\section*{The mononuclear wall as an inverse problem}

\subsection*{1. Model and conventions}

A model precursor solution for a zinc oxide resist contains the aqua ion $\mathrm{M}=\mathrm{Zn}^{2+}$ and one polynuclear hydroxo complex, formed by
\begin{equation}
p\,\mathrm{M}+q\,\mathrm{H_2O}\rightleftharpoons \mathrm{M}_p(\mathrm{OH})_q+q\,\mathrm{H}^+ .
\end{equation}
The complex has charge number $2p-q$. The integers $p\ge 2$ and $q\ge 1$ and the formation constant $\beta$ are unknown.

Premises:
\begin{itemize}
\item[(P1)] The solution is a single liquid phase in equilibrium at one temperature.
\item[(P2)] Every metal atom is either in M or in the complex. Section 9 relaxes this premise.
\item[(P3)] The activity coefficients and the activity of water are constant and are absorbed in $\beta$.
\item[(P4)] The pH is set from outside by reagents that bind no metal, so it is an independent variable.
\end{itemize}

Concentrations in formulas are pure numbers, taken relative to $c^\circ=1$~mol/L: $m$ for M, $P$ for the complex, $h$ for $\mathrm{H}^+$, and $C$ for the total metal. The symbol $\log$ is the decimal logarithm, and $\lambda=\ln 10$. The pH is on the concentration scale, $\mathrm{pH}=-\log h$. Mass action and the metal balance read
\begin{equation}\label{eq:balance}
P=\beta\,m^p h^{-q},\qquad C=m+pP .
\end{equation}
The fraction of the metal atoms bound in the complex is $f=pP/C$. The \emph{mononuclear wall} is defined as the curve $C^*(\mathrm{pH})$ on which $f=1/2$.

\subsection*{2. Data and problem}

The readings below are made for the exercise and rounded as data are. They describe the model solution; nothing inferred from them is a property of real zinc solutions.

Series A is a dilution series. Five solutions are adjusted separately to a pH reading of $\mathrm{pH_A}=7.40$, and $f$ is read in each.
\begin{center}
\begin{tabular}{lccccc}
\hline
$C$ (mmol/L) & 2.00 & 5.00 & 15.0 & 50.0 & 150 \\
$f$ & 0.13 & 0.26 & 0.42 & 0.63 & 0.77 \\
\hline
\end{tabular}
\end{center}
Series B locates the wall. At each of five pH readings, $C$ is adjusted until $f$ reads $1/2$.
\begin{center}
\begin{tabular}{lccccc}
\hline
pH & 6.80 & 7.10 & 7.40 & 7.70 & 8.00 \\
$C^*$ (mmol/L) & 94.6 & 42.1 & 23.1 & 11.9 & 5.24 \\
\hline
\end{tabular}
\end{center}

An error is a reading minus the true value. All errors have zero mean and are mutually independent. Each of the ten solutions has its own random errors, rounding included, with the assumed standard deviations $\sigma_f=0.01$ in $f$, $\sigma_{\mathrm{pH}}=0.02$ in pH and $\sigma_C=0.01$ in $\ln C$. Two calibration errors are common to all ten: an offset $\Delta$ in pH and an offset $\varepsilon$ in $\ln C$, with the assumed standard deviations $\sigma_\Delta=0.03$ and $\sigma_\varepsilon=0.02$. Errors are propagated to first order, and $\pm$ denotes one standard deviation.

Problem:
\begin{itemize}
\item[(a)] Derive the wall and find which combinations of $p$, $q$ and $\beta$ it determines.
\item[(b)] Infer $p$ and $q$, with uncertainties.
\item[(c)] Infer $\beta$, separating random from calibration errors.
\item[(d)] At pH 7.00, predict the wall and the concentration at which $f=0.05$.
\item[(e)] Set an upper limit on the formation constant of a mononuclear complex MOH.
\end{itemize}

\subsection*{3. The forward problem}

Insert $m=(1-f)C$ and $pP=fC$ into the mass-action law of \eqref{eq:balance} and divide by $C(1-f)^p$:
\begin{equation}\label{eq:master}
\frac{f}{(1-f)^p}=p\beta\,h^{-q}\,C^{\,p-1}.
\end{equation}
The left side increases strictly from $0$ to $\infty$ on $0<f<1$. Each pair $(C,h)$ therefore has one solution $f$, which increases with $C$ and with pH.

At $f=1/2$ the left side equals $2^{p-1}$. Solving for $C$ gives the wall,
\begin{equation}\label{eq:wall}
C^*=2\left(\frac{p\beta}{h^{q}}\right)^{-1/(p-1)} .
\end{equation}
For $C<C^*$ more than half of the metal is mononuclear; for $C>C^*$ more than half is in the complex. In logarithms the wall is a straight line:
\begin{equation}\label{eq:line}
\log C^*=a+s\,\mathrm{pH},\qquad s=-\frac{q}{p-1},\qquad a=\log 2-\frac{\log(p\beta)}{p-1}.
\end{equation}
Eliminating $p\beta h^{-q}$ between \eqref{eq:master} and \eqref{eq:wall} gives the reduced form
\begin{equation}\label{eq:reduced}
\frac{f}{(1-f)^p}=\left(\frac{2C}{C^*}\right)^{p-1}.
\end{equation}

\subsection*{4. What each series determines}

The line \eqref{eq:line} has two coefficients, and the model has three parameters. Two models $(p,q,\beta)$ and $(p',q',\beta')$ have the same wall if
\begin{equation}\label{eq:degenerate}
\frac{q'}{p'-1}=\frac{q}{p-1},\qquad (p'\beta')^{1/(p'-1)}=(p\beta)^{1/(p-1)} .
\end{equation}
Multiplying $p-1$ and $q$ by the same positive integer preserves the first condition, and a choice of $\beta'$ then meets the second. Series B therefore cannot fix the stoichiometry, however small its errors.

By \eqref{eq:reduced}, the dependence of $f$ on $C/C^*$ contains $p$ and neither $q$ nor $\beta$. To extract $p$, define the logarithms of the mononuclear and the bound metal concentration,
\begin{equation}
u=\log[(1-f)C],\qquad v=\log(fC).
\end{equation}
Mass action becomes
\begin{equation}\label{eq:uv}
v=\log(p\beta)+q\,\mathrm{pH}+p\,u .
\end{equation}
At fixed pH this is a line of slope $p$. Series A thus gives $p$, the slope of series B then gives $q$, and with both integers known each solution gives $\beta$.

\subsection*{5. Estimates of the integers}

A bar denotes the plain mean over a series. The unweighted least-squares slope of $v$ against $u$ in series A is
\begin{equation}\label{eq:phat}
\hat p=\sum_i w_i v_i,\qquad w_i=\frac{u_i-\bar u}{S_{uu}},\qquad S_{uu}=\sum_i(u_i-\bar u)^2 .
\end{equation}
The coefficients obey $\sum_i w_i=0$ and $\sum_i w_iu_i=1$. The readings give
\begin{center}
\begin{tabular}{cccc}
\hline
$C$ (mmol/L) & $u_i$ & $v_i$ & $w_i$ \\
\hline
2.00 & $-2.759$ & $-3.585$ & $-0.616$ \\
5.00 & $-2.432$ & $-2.886$ & $-0.315$ \\
15.0 & $-2.060$ & $-2.201$ & $0.027$ \\
50.0 & $-1.733$ & $-1.502$ & $0.328$ \\
150 & $-1.462$ & $-0.937$ & $0.577$ \\
\hline
\end{tabular}
\end{center}
with $S_{uu}=1.088$ and $\hat p=2.026$.

For series B write $x_i=\mathrm{pH}_i$ and $y_i=\log C_i^*$. The least-squares line has
\begin{equation}\label{eq:shat}
\hat s=\frac{1}{S_{xx}}\sum_i(x_i-\bar x)\,y_i,\qquad \hat a=\bar y-\hat s\,\bar x,\qquad S_{xx}=\sum_i(x_i-\bar x)^2 .
\end{equation}
Here $\bar x=7.40$, $\bar y=-1.648$ and $S_{xx}=0.900$, so that $\hat s=-1.021$ and $\hat a=5.90$. By \eqref{eq:line},
\begin{equation}\label{eq:qhat}
\hat q=-\hat s\,(\hat p-1)=1.048.
\end{equation}
The nearest integers are $p=2$ and $q=1$. The complex is the dimer $\mathrm{Zn_2OH^{3+}}$, and its wall \eqref{eq:wall} reduces to $C^*=h/\beta$, with slope $-1$.

\subsection*{6. How the random errors carry through}

\paragraph{One solution.} Solve \eqref{eq:master} for $\log\beta$ and insert the readings of solution $i$:
\begin{equation}\label{eq:bi}
b_i=\log f_i-p\log(1-f_i)-(p-1)\log C_i-q\,\mathrm{pH}_i-\log p .
\end{equation}
With the true integers and error-free readings, $b_i=\log\beta$. Differentiation gives the error $e_i=b_i-\log\beta$:
\begin{equation}\label{eq:ei}
e_i=\frac{g(f_i)\,\delta f_i-(p-1)\,\delta\ln C_i}{\lambda}-q\,\delta\mathrm{pH}_i,
\qquad g(f)=\frac1f+\frac{p}{1-f}.
\end{equation}
The three random errors are independent, so their variances add:
\begin{equation}\label{eq:sigma}
\sigma_i^2=\left(\frac{g(f_i)\,\sigma_f}{\lambda}\right)^2+\left(\frac{(p-1)\,\sigma_C}{\lambda}\right)^2+(q\,\sigma_{\mathrm{pH}})^2 .
\end{equation}
To first order the coefficients may be evaluated at the readings. Unless stated otherwise, $p=2$ and $q=1$ are used in them.

The factor $g$ diverges at $f=0$ and at $f=1$. Its derivative vanishes where $(1-f)^2=pf^2$, so its minimum is $(1+\sqrt p)^2$ at $f=1/(1+\sqrt p)$. For the dimer the minimum is 5.83 at $f=0.414$. On the wall $g=2(p+1)=6$, and the three contributions in \eqref{eq:sigma}, before squaring, are 0.026 from $f$, 0.0043 from $C$ and 0.020 from the pH. The reading of $f$ contributes most. Their sum in quadrature is $\sigma_{\mathrm B}=0.0331$, the same for all of series B.

\paragraph{The nuclearity.} By \eqref{eq:bi}, the readings of series A satisfy
\begin{equation}
v_i=\log(p\beta)+q\,\mathrm{pH_A}+p\,u_i+e_i .
\end{equation}
The single term $e_i$ contains the errors of both coordinates, which are correlated because $u_i$ and $v_i$ come from the same readings. Insert this into \eqref{eq:phat} and use the two sum rules of the $w_i$. The errors of the $w_i$ multiply $e_i$ and are of second order, so
\begin{equation}\label{eq:sp}
\hat p-p=\sum_i w_ie_i,\qquad \sigma_p^2=\sum_i w_i^2\sigma_i^2 .
\end{equation}

\paragraph{The slope of the wall.} Setting $f_i=1/2$ in \eqref{eq:bi} gives, for series B,
\begin{equation}
y_i=a+s\,x_i-\frac{e_i}{p-1}.
\end{equation}
A reading of $f$ that is too high by $\delta f$ thus lowers the reported $\ln C^*$ by $2(p+1)\,\delta f/(p-1)$, which is $6\,\delta f$ for the dimer. The $y_i$ scatter about the true line with standard deviation $\sigma_y=\sigma_{\mathrm B}/(p-1)$. From \eqref{eq:shat},
\begin{equation}\label{eq:ss}
\hat s-s=-\frac{\sum_i(x_i-\bar x)\,e_i}{(p-1)\,S_{xx}},\qquad \sigma_s=\frac{\sigma_y}{\sqrt{S_{xx}}} .
\end{equation}

\paragraph{The proton number.} The two series have independent random errors. Differentiating \eqref{eq:qhat} therefore gives
\begin{equation}
\sigma_q^2=(p-1)^2\sigma_s^2+s^2\sigma_p^2 .
\end{equation}
The results are
\begin{equation}
\hat p=2.026\pm 0.044,\qquad
\hat s=-1.021\pm 0.035,\qquad
\hat q=1.048\pm 0.056.
\end{equation}
Both $\hat p$ and $\hat q$ lie within one standard deviation of the integers assigned to them.

\subsection*{7. The formation constant}

\paragraph{From the intercept.} With $p$ fixed and the slope left free, \eqref{eq:line} gives $\log\beta=-(p-1)(\hat a-\log 2)-\log p$. The errors of $\bar y$ and $\hat s$ are uncorrelated, because the $y_i$ have equal variances and $\sum_i(x_i-\bar x)=0$. Hence
\begin{equation}\label{eq:sa}
\sigma_a^2=\sigma_y^2\left(\frac15+\frac{\bar x^2}{S_{xx}}\right),
\end{equation}
and the standard deviation of $\log\beta$ is $(p-1)\sigma_a$. This route yields $\log\beta=-5.90\pm 0.26$. The second term of \eqref{eq:sa} dominates: the intercept lies at pH $0$, and the slope error is carried over the distance $\bar x$.

\paragraph{With both integers fixed.} Each of the ten solutions now gives its own value \eqref{eq:bi}, with no extrapolation.
\begin{center}
\begin{tabular}{ccc|ccc}
\hline
\multicolumn{3}{c|}{Series A} & \multicolumn{3}{c}{Series B} \\
$f_i$ & $b_i$ & $\sigma_i$ & pH & $b_i$ & $\sigma_i$ \\
\hline
0.13 & $-5.767$ & 0.048 & 6.80 & $-5.776$ & 0.033 \\
0.26 & $-5.723$ & 0.035 & 7.10 & $-5.724$ & 0.033 \\
0.42 & $-5.781$ & 0.033 & 7.40 & $-5.764$ & 0.033 \\
0.63 & $-5.737$ & 0.037 & 7.70 & $-5.776$ & 0.033 \\
0.77 & $-5.714$ & 0.048 & 8.00 & $-5.719$ & 0.033 \\
\hline
\end{tabular}
\end{center}
Take weights $W_i=1/\sigma_i^2$ and minimise $\chi^2=\sum_iW_i(b_i-b)^2$ with respect to $b$. The minimum lies at the weighted mean, whose variance is $\sum_iW_i^2\sigma_i^2/(\sum_iW_i)^2$:
\begin{equation}\label{eq:mean}
\hat b=\frac{\sum_iW_ib_i}{\sum_iW_i},\qquad \sigma_b^2=\frac{1}{\sum_iW_i}.
\end{equation}
The result is $\hat b=-5.750\pm 0.011$. Its random error is smaller than that of the intercept route by a factor of 23.

\paragraph{Test of the stoichiometry.} For $n$ independent values with a common mean and the stated variances, the minimum of $\chi^2$ has expectation $n-1$. The dimer gives $\chi^2=5.1$ against an expectation of $9$, so the stated errors account for the scatter.

By \eqref{eq:degenerate}, the trimer $(p,q)=(3,2)$ can have the same wall as the dimer. Recomputing \eqref{eq:bi}, \eqref{eq:sigma} and \eqref{eq:mean} with these integers for series A gives $\chi^2=249$ against an expectation of $4$. The dilution series rejects the trimer.

The curves $f(C)$ of the dimer and of a trimer with the same wall cross at $f=1/2$, so a reading on the wall cannot tell them apart. Both follow from \eqref{eq:reduced} at pH 7.40, with $C^*=22.4$~mmol/L as given by $\hat b$. The readings of series A follow the dimer, while the trimer binds too little metal below the wall and too much above it.

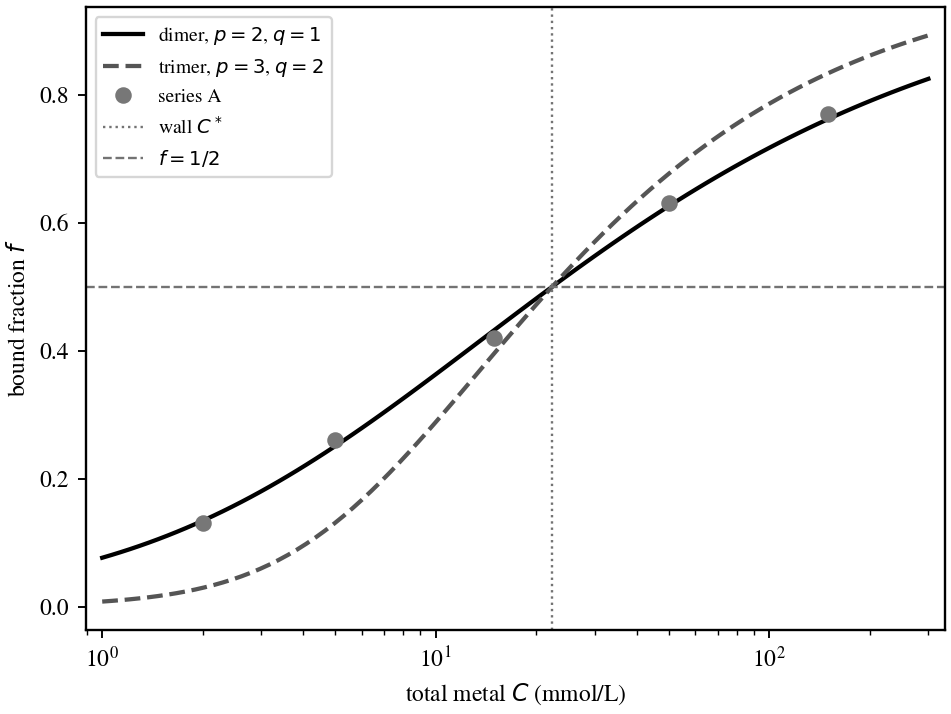

\subsection*{8. Calibration errors and prediction}

The offset $\Delta$ shifts every pH reading equally. The offset $\varepsilon$ shifts every $u_i$, $v_i$ and $y_i$ by $\varepsilon/\lambda$. A least-squares slope is unchanged by a common shift of either coordinate, so $\hat p$, $\hat s$ and $\hat q$ are unaffected. By \eqref{eq:bi}, every $b_i$, and with them $\hat b$, moves by
\begin{equation}\label{eq:shift}
\delta b=-q\,\Delta-\frac{(p-1)\,\varepsilon}{\lambda}.
\end{equation}
This shift leaves $\chi^2$ unchanged and is not reduced by averaging over more solutions. The total variance of $\hat b$ is
\begin{equation}\label{eq:total}
\sigma_{\mathrm{tot}}^2=\sigma_b^2+(q\,\sigma_\Delta)^2+\left(\frac{(p-1)\,\sigma_\varepsilon}{\lambda}\right)^2 ,
\end{equation}
which gives $\sigma_{\mathrm{tot}}=0.033$. The pH offset supplies 82\,\% of this variance. As the number of solutions grows, $\sigma_b\to0$ and $\sigma_{\mathrm{tot}}$ tends to 0.031.

With $\beta=10^{\hat b}$, equation \eqref{eq:wall} puts the wall at pH 7.00 at $C^*=56.2$~mmol/L. By \eqref{eq:line}, an error in $\hat b$ changes the predicted $\log C^*$ by $-1/(p-1)$ times that error. Two cases follow.
\begin{itemize}
\item The pH and the concentration are meant as true values. The relative standard deviation of $C^*$ is then $\lambda\sigma_{\mathrm{tot}}/(p-1)$, or 7.6\,\%.
\item They are meant as readings with the same calibration as the data. In these readings the wall is displaced by $\Delta$ along the pH axis and by $\varepsilon/\lambda$ along the $\log C$ axis. The displaced line is \eqref{eq:line} with $\log\beta+\delta b$ in place of $\log\beta$, and this is the quantity that $\hat b$ estimates. The calibration errors cancel, leaving $\lambda\sigma_b/(p-1)$, or 2.6\,\%.
\end{itemize}

For a prescribed bound fraction $f_0$, equation \eqref{eq:reduced} gives
\begin{equation}
C(f_0)=\frac{C^*}{2}\left[\frac{f_0}{(1-f_0)^p}\right]^{1/(p-1)} .
\end{equation}
At pH 7.00 the dimer holds less than $f_0=0.05$ of the metal for total concentrations below 1.56~mmol/L. With $p$ fixed, $C(f_0)/C^*$ carries no error, so this concentration has the same relative uncertainty as $C^*$.

\subsection*{9. A limit on mononuclear hydrolysis}

Relax (P2) by admitting $\mathrm{M}+\mathrm{H_2O}\rightleftharpoons\mathrm{MOH}+\mathrm{H}^+$, with $[\mathrm{MOH}]=Km/h$ and constant $K\ge0$. The reading $f$ remains the fraction of the metal in the polynuclear complex. Now $(1-f)C=m(1+K/h)$, so \eqref{eq:master} holds with $\beta$ replaced by $\beta(1+K/h)^{-p}$. At fixed pH this factor is constant, and series A still gives $p$. The wall becomes
\begin{equation}\label{eq:wallK}
C_K^*=C^*\left(1+\frac Kh\right)^{p/(p-1)},\qquad
\frac{d\log C_K^*}{d\,\mathrm{pH}}=-\frac{q-p\,\theta}{p-1},\qquad \theta=\frac{K}{h+K}.
\end{equation}
Here $\theta$ is the hydrolysed fraction of the mononuclear metal, and $q-p\theta$ is the mean number of protons released when one complex forms from the mononuclear mixture. For $p=2$, a slope of $-1$ results both from $q=1$ with $\theta\to0$ and from $q=3$ with $\theta\to1$. The assignment $q=1$ thus rests on the premise that M is the prevailing mononuclear species.

Keep that premise, the integers $p=2$ and $q=1$, and the weights $W_i$. Let $h_0$ be the value of $h$ at the highest pH of the data, 8.00, and put $\kappa=K/h_0$ and $z_i=h_0/h_i\le1$. The values \eqref{eq:bi} then obey
\begin{equation}\label{eq:linear}
b_i=\log\beta-p\log(1+\kappa z_i)+e_i\simeq\log\beta-\frac{p}{\lambda}\,\kappa z_i+e_i ,
\end{equation}
to first order in $\kappa$. This is a line in $z_i$. With the weighted mean $\langle z\rangle=\sum_iW_iz_i/\sum_iW_i$ and $S_{zz}=\sum_iW_i(z_i-\langle z\rangle)^2$, weighted least squares over all ten solutions gives
\begin{equation}
\hat\kappa=-\frac{\lambda}{p\,S_{zz}}\sum_iW_i\,(z_i-\langle z\rangle)\,b_i,\qquad
\sigma_\kappa=\frac{\lambda}{p\sqrt{S_{zz}}}.
\end{equation}
The data yield $\langle z\rangle=0.330$, $S_{zz}=565$ and $\hat\kappa=-0.033\pm 0.048$. The estimate lies within one standard deviation of zero, so the data do not call for MOH.

Define the upper limit as $\kappa_{\max}=\hat\kappa+2\sigma_\kappa=0.063$. On the pH scale of the readings it corresponds to $\log K\le -9.2$. Since $0\le t-\ln(1+t)\le t^2/2$ for $t\ge0$, the term dropped in \eqref{eq:linear} is at most $p\kappa_{\max}^2/(2\lambda)=0.0017$ for $0\le\kappa\le\kappa_{\max}$. This is less than a tenth of the smallest $\sigma_i$.

Taking the weighted mean of \eqref{eq:linear} shows that a neglected MOH makes $\hat b$ too low by $p\kappa\langle z\rangle/\lambda$. At the upper limit this bias is 0.018, larger than $\sigma_b$ and smaller than $\sigma_{\mathrm{tot}}$.

\subsection*{10. Result}

Under (P1)--(P4) and the assumed error model, the readings identify the complex of the model solution as $\mathrm{Zn_2OH^{3+}}$, with
\begin{equation}
p=2,\qquad q=1,\qquad \log\beta=-5.750\pm 0.033.
\end{equation}
Half of the metal is in the dimer on the line
\begin{equation}
\log C^*=(5.750\pm 0.033)-\mathrm{pH},
\end{equation}
so the wall falls by a factor of ten for each unit rise in pH.